\section*{Question: How does the Fermi function get into the imaginary-time Green's function?}

For a free fermion level with energy $\xi$, measured from the chemical potential, I get the equation of motion $(\partial_\tau+\xi)G(\tau)=-\delta(\tau)$. It is of first order, so it leaves one constant open, and the temperature appears nowhere in it. Which boundary condition fixes the constant, and how is that condition derived? Does it also hold for the two-particle function? I would like to see the numbers for a state at the Fermi surface of aluminium at 10 K.

\section*{Answer}

The constant is fixed by the Kubo--Martin--Schwinger (KMS) condition, which follows from the cyclicity of the thermal trace. We derive it for interacting fermions and then use it to solve the equations of motion of free levels.

\subsection*{1. Premises and conventions}

Take fermions in a finite number of orbitals, with $\{c_i,c_j^\dagger\}=\delta_{ij}$ and $\{c_i,c_j\}=0$. The Fock space then has finite dimension, so every trace is finite and cyclic. The Hamiltonian $H$ is Hermitian, independent of time, and commutes with the particle number $N$. The system is in grand canonical equilibrium at temperature $T>0$ and chemical potential $\mu$:
\begin{equation}
K=H-\mu N,\qquad \langle A\rangle=\frac{1}{Z}\operatorname{Tr}\left[e^{-\beta K}A\right],\qquad Z=\operatorname{Tr}e^{-\beta K},
\end{equation}
with $\beta=1/(k_BT)$. Operators evolve in imaginary time with the same $K$,
\begin{equation}\label{eq:evol}
A(\tau)=e^{K\tau}Ae^{-K\tau},
\end{equation}
so $\tau$ has the dimension of an inverse energy. The symbol $c^\dagger(\tau)$ means \eqref{eq:evol} applied to $c^\dagger$. The ordering symbol $\mathcal T$ puts later times to the left and multiplies by the sign of the permutation. With $1=(i_1,\tau_1)$ and all times in $[0,\beta]$, the $n$-particle function is
\begin{equation}\label{eq:Gn}
G^{(n)}(1,\dots,n;1',\dots,n')=(-1)^n\left\langle\mathcal T\,c(1)\cdots c(n)\,c^\dagger(n')\cdots c^\dagger(1')\right\rangle .
\end{equation}
Coinciding times are understood as one-sided limits.

Cyclicity, together with the fact that $e^{K\tau'}$ commutes with $e^{-\beta K}$, shows that a common shift of all times leaves an average unchanged. The one-particle function $G=G^{(1)}$ therefore depends on the time difference, which we call $\tau$ and take in $-\beta<\tau<\beta$:
\begin{equation}\label{eq:G}
G_{ij}(\tau)=-\theta(\tau)\langle c_i(\tau)c_j^\dagger\rangle+\theta(-\tau)\langle c_j^\dagger c_i(\tau)\rangle ,
\end{equation}
where $\theta$ is the unit step function.

\subsection*{2. The KMS condition}

By \eqref{eq:evol}, moving the statistical weight through an operator shifts its time by $-\beta$:
\begin{equation}
e^{-\beta K}A(\tau)=e^{K(\tau-\beta)}Ae^{-K\tau}=A(\tau-\beta)\,e^{-\beta K}.
\end{equation}
Multiply on the right by any operator $B$, take the trace, and cycle $A(\tau-\beta)$ to the end. After division by $Z$,
\begin{equation}\label{eq:kms}
\langle A(\tau)B\rangle=\langle B\,A(\tau-\beta)\rangle .
\end{equation}
This is the KMS relation. Now let $0<\tau<\beta$, so that $\tau-\beta$ is negative and the second term of \eqref{eq:G} applies to it. Equation \eqref{eq:kms} gives $G_{ij}(\tau-\beta)=\langle c_j^\dagger c_i(\tau-\beta)\rangle=\langle c_i(\tau)c_j^\dagger\rangle$. Comparison with the first term of \eqref{eq:G} yields
\begin{equation}\label{eq:anti}
\boxed{G_{ij}(\tau-\beta)=-G_{ij}(\tau),\qquad 0<\tau<\beta .}
\end{equation}
The shift comes from the trace, and the minus sign comes from the fermionic time ordering.

The form of \eqref{eq:anti} depends on evolving with $K$. Since $[H,N]=0$ and $[N,c_i]=-c_i$, evolving with $H$ multiplies $c_i(\tau)$ by $e^{-\mu\tau}$. The resulting function $G^H_{ij}(\tau)=e^{-\mu\tau}G_{ij}(\tau)$ obeys $G^H_{ij}(\tau-\beta)=-e^{\beta\mu}G^H_{ij}(\tau)$.

\subsection*{3. The condition in every argument}

Choose any one of the $2n$ operators in \eqref{eq:Gn}, of either kind, and call it $A(\tau_k)$. Hold the other times fixed inside $(0,\beta)$, and let $X$ be the time-ordered product of the other $2n-1$ operators. Moving $A$ to the front under $\mathcal T$ produces a sign that is independent of the times. Combine it with $(-1)^n$ into one sign $s$.

At $\tau_k=\beta$ the operator $A$ is the latest and stays in front. At $\tau_k=0$ it is the earliest and must pass $2n-1$ fermion operators. Hence
\begin{equation}
G^{(n)}\big|_{\tau_k=\beta}=s\,\langle A(\beta)X\rangle,\qquad
G^{(n)}\big|_{\tau_k=0}=s\,(-1)^{2n-1}\langle X\,A(0)\rangle .
\end{equation}
The two averages are equal by \eqref{eq:kms} with $\tau=\beta$ and $B=X$. Since $2n-1$ is odd,
\begin{equation}\label{eq:antin}
\boxed{G^{(n)}\big|_{\tau_k=\beta}=-\,G^{(n)}\big|_{\tau_k=0}}
\end{equation}
for each of the $2n$ time arguments. No form of $H$ has been specified so far, so \eqref{eq:anti} and \eqref{eq:antin} hold with interactions.

\subsection*{4. What the equation of motion leaves open}

From \eqref{eq:evol}, $\partial_\tau c_i(\tau)=[K,c_i](\tau)$. In the derivative of \eqref{eq:G}, the two step functions contribute $-\delta(\tau)\langle c_ic_j^\dagger+c_j^\dagger c_i\rangle=-\delta(\tau)\delta_{ij}$. Thus
\begin{equation}
\partial_\tau G_{ij}(\tau)=-\delta(\tau)\,\delta_{ij}-\left\langle\mathcal T\,[K,c_i](\tau)\,c_j^\dagger\right\rangle .
\end{equation}
From here on, add the premise that the levels are free, with real energies $\varepsilon_l$:
\begin{equation}\label{eq:free}
K=\sum_l\xi_l\,c_l^\dagger c_l,\qquad \xi_l=\varepsilon_l-\mu .
\end{equation}
The anticommutation rules give $[c_l^\dagger c_l,c_i]=-\delta_{li}c_i$, so $[K,c_i]=-\xi_ic_i$ and $c_i(\tau)=e^{-\xi_i\tau}c_i$. The equation of motion closes:
\begin{equation}\label{eq:eom}
(\partial_\tau+\xi_i)\,G_{ij}(\tau)=-\delta(\tau)\,\delta_{ij}.
\end{equation}

Take $i=j$ and drop the index. On each side of $\tau=0$ the solution is a multiple of $e^{-\xi\tau}$. Integration across the origin requires $G(0^+)-G(0^-)=-1$, which leaves one constant $C$:
\begin{equation}\label{eq:family}
G_C(\tau)=-e^{-\xi\tau}\left[\theta(\tau)(1-C)-\theta(-\tau)\,C\right].
\end{equation}
By \eqref{eq:G}, $C=G(0^-)=\langle c^\dagger c\rangle$ is the occupation of the level. For any $0\le C\le1$, replacing the thermal weight of the level by the density matrix $(1-C)|0\rangle\langle0|+C|1\rangle\langle1|$ gives $\langle cc^\dagger\rangle=1-C$ and $\langle c^\dagger c\rangle=C$, and so reproduces \eqref{eq:family}. All these states share the same equation of motion, which therefore cannot single out the thermal one.

\subsection*{5. The boundary condition selects the solution}

For $0<\tau<\beta$, insert \eqref{eq:family} into \eqref{eq:anti}:
\begin{equation}
C\,e^{-\xi(\tau-\beta)}=(1-C)\,e^{-\xi\tau}.
\end{equation}
The factor $e^{-\xi\tau}$ cancels, leaving $Ce^{\beta\xi}=1-C$. Its solution is the Fermi function, $C=f$, and so
\begin{equation}\label{eq:result}
\boxed{G(\tau)=-e^{-\xi\tau}\left[\theta(\tau)(1-f)-\theta(-\tau)\,f\right],\qquad f=\frac{1}{e^{\beta\xi}+1},}
\end{equation}
for $-\beta<\tau<\beta$. The direct trace over the empty and occupied states gives the same occupation, $e^{-\beta\xi}/(1+e^{-\beta\xi})=f$.

The selection rests on a uniqueness statement. Suppose two functions on $[0,\beta]$ solve $(\partial_\tau+\xi)y=r$ with the same source $r$, and both obey $y(\beta)=-y(0)$. Their difference $u$ solves the homogeneous equation, so
\begin{equation}\label{eq:unique}
u(\tau)=a\,e^{-\xi\tau},\qquad u(\beta)+u(0)=a\left(e^{-\beta\xi}+1\right)=0 .
\end{equation}
The bracket is positive for every real $\xi$, so $a=0$ and the two functions coincide. In particular, for $i\ne j$ the source in \eqref{eq:eom} vanishes, and hence $G_{ij}=0$.

The boundary condition also fixes the frequencies of the Fourier series. A mode $e^{-i\omega\tau}$ is antiperiodic when $e^{i\omega\beta}=-1$, that is, at the Matsubara energies $\omega_m=(2m+1)\pi/\beta$ with integer $m$. Using $(1-f)(1+e^{-\beta\xi})=1$, we find the coefficients
\begin{equation}\label{eq:mats}
G(i\omega_m)=\int_0^\beta d\tau\,e^{i\omega_m\tau}G(\tau)
=-(1-f)\,\frac{-e^{-\beta\xi}-1}{i\omega_m-\xi}
=\frac{1}{i\omega_m-\xi}.
\end{equation}

\subsection*{6. The two-particle function}

For the free levels \eqref{eq:free}, differentiate $G^{(2)}(1,2;1',2')=\langle\mathcal T\,c(1)c(2)c^\dagger(2')c^\dagger(1')\rangle$ with respect to $\tau_1$. A jump arises when $\tau_1$ crosses the time of a creation operator of the same orbital. None arises at $\tau_2$, because annihilation operators anticommute.

Bringing $c^\dagger(1')$ directly to the right of $c(1)$ takes two exchanges and leaves the average $\langle\mathcal T\,c(2)c^\dagger(2')\rangle=-G(2,2')$. Bringing $c^\dagger(2')$ there takes one exchange and leaves $-G(2,1')$. With $\delta(1,1')=\delta_{i_1i_{1'}}\delta(\tau_1-\tau_{1'})$,
\begin{equation}\label{eq:eom2}
(\partial_{\tau_1}+\xi_{i_1})\,G^{(2)}(1,2;1',2')=-\delta(1,1')\,G(2,2')+\delta(1,2')\,G(2,1').
\end{equation}
By \eqref{eq:eom}, the combination $G(1,1')G(2,2')-G(1,2')G(2,1')$ solves \eqref{eq:eom2}. It is antiperiodic in $\tau_1$, because each term contains one factor $G$ with that argument. By \eqref{eq:antin}, $G^{(2)}$ obeys the same boundary condition. The uniqueness statement \eqref{eq:unique} then gives
\begin{equation}
G^{(2)}(1,2;1',2')=G(1,1')\,G(2,2')-G(1,2')\,G(2,1'),
\end{equation}
which is Wick's theorem for the two-particle function of free fermions in equilibrium.

\subsection*{7. A state at the Fermi surface of aluminium}

Model the state as a free level, and define the Fermi surface by $\varepsilon=\mu$ at the given temperature. Then $\xi=0$ and no material constant enters, so the numbers below belong to this independent-electron model. At $T=10$ K, the thermal energy is $k_BT=0.862$ meV and $\beta=1.16$ meV$^{-1}$. The imaginary-time interval corresponds to $\hbar\beta=0.764$ ps.

At $\xi=0$ the equation of motion says that $G$ is constant on each side of the origin and drops by one there. The KMS condition makes the two constants opposite, so $f=1/2$, with $G=+1/2$ for negative and $G=-1/2$ for positive $\tau$. The lowest positive Matsubara energy is $\omega_0=\pi k_BT=2.71$ meV, where \eqref{eq:mats} gives $G(i\omega_0)=-i/\omega_0$, of modulus $0.369$ meV$^{-1}$.

The table evaluates \eqref{eq:result} for this state and for two neighbouring model levels at $\xi=\pm\Delta$. The offset is assumed to be $\Delta=1$ meV, so that $\beta\Delta=1.16$.

\begin{equation*}
\begin{array}{c|ccccc}
\xi & G(-\beta/2) & G(0^-)=f & G(0^+) & G(\beta/2) & G(\beta^-)\\ \hline
-\Delta & 0.426 & 0.761 & -0.239 & -0.426 & -0.761 \\
0 & 1/2 & 1/2 & -1/2 & -1/2 & -1/2 \\
+\Delta & 0.426 & 0.239 & -0.761 & -0.426 & -0.239
\end{array}
\end{equation*}

In each row, $G(0^+)-G(0^-)=-1$ is the jump required by the equation of motion. The equalities $G(-\beta/2)=-G(\beta/2)$ and $G(0^-)=-G(\beta^-)$ are the KMS condition, which fixes the occupations at $0.761$, $1/2$ and $0.239$.

What do the jump and the KMS condition look like over the whole interval $-\beta<\tau<\beta$? The plot shows \eqref{eq:result} against $\tau/\beta$ for the three levels $\xi=0$ and $\xi=\pm\Delta$, at $T=10$ K and $\Delta=1$ meV. Every curve drops by one at $\tau=0$, and its left half is its right half shifted by $-\beta$ and reversed in sign, which is possible only if the drop starts from the height $G(0^-)=f$.

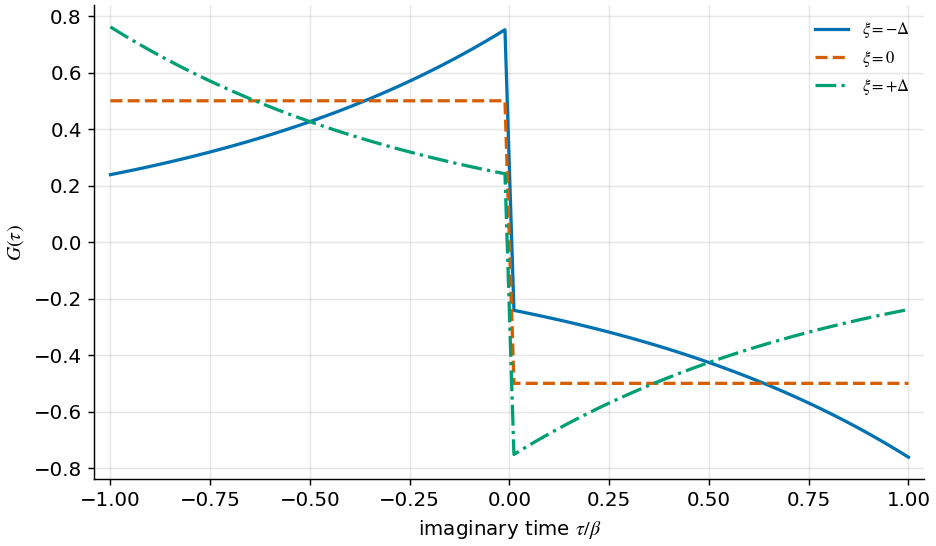

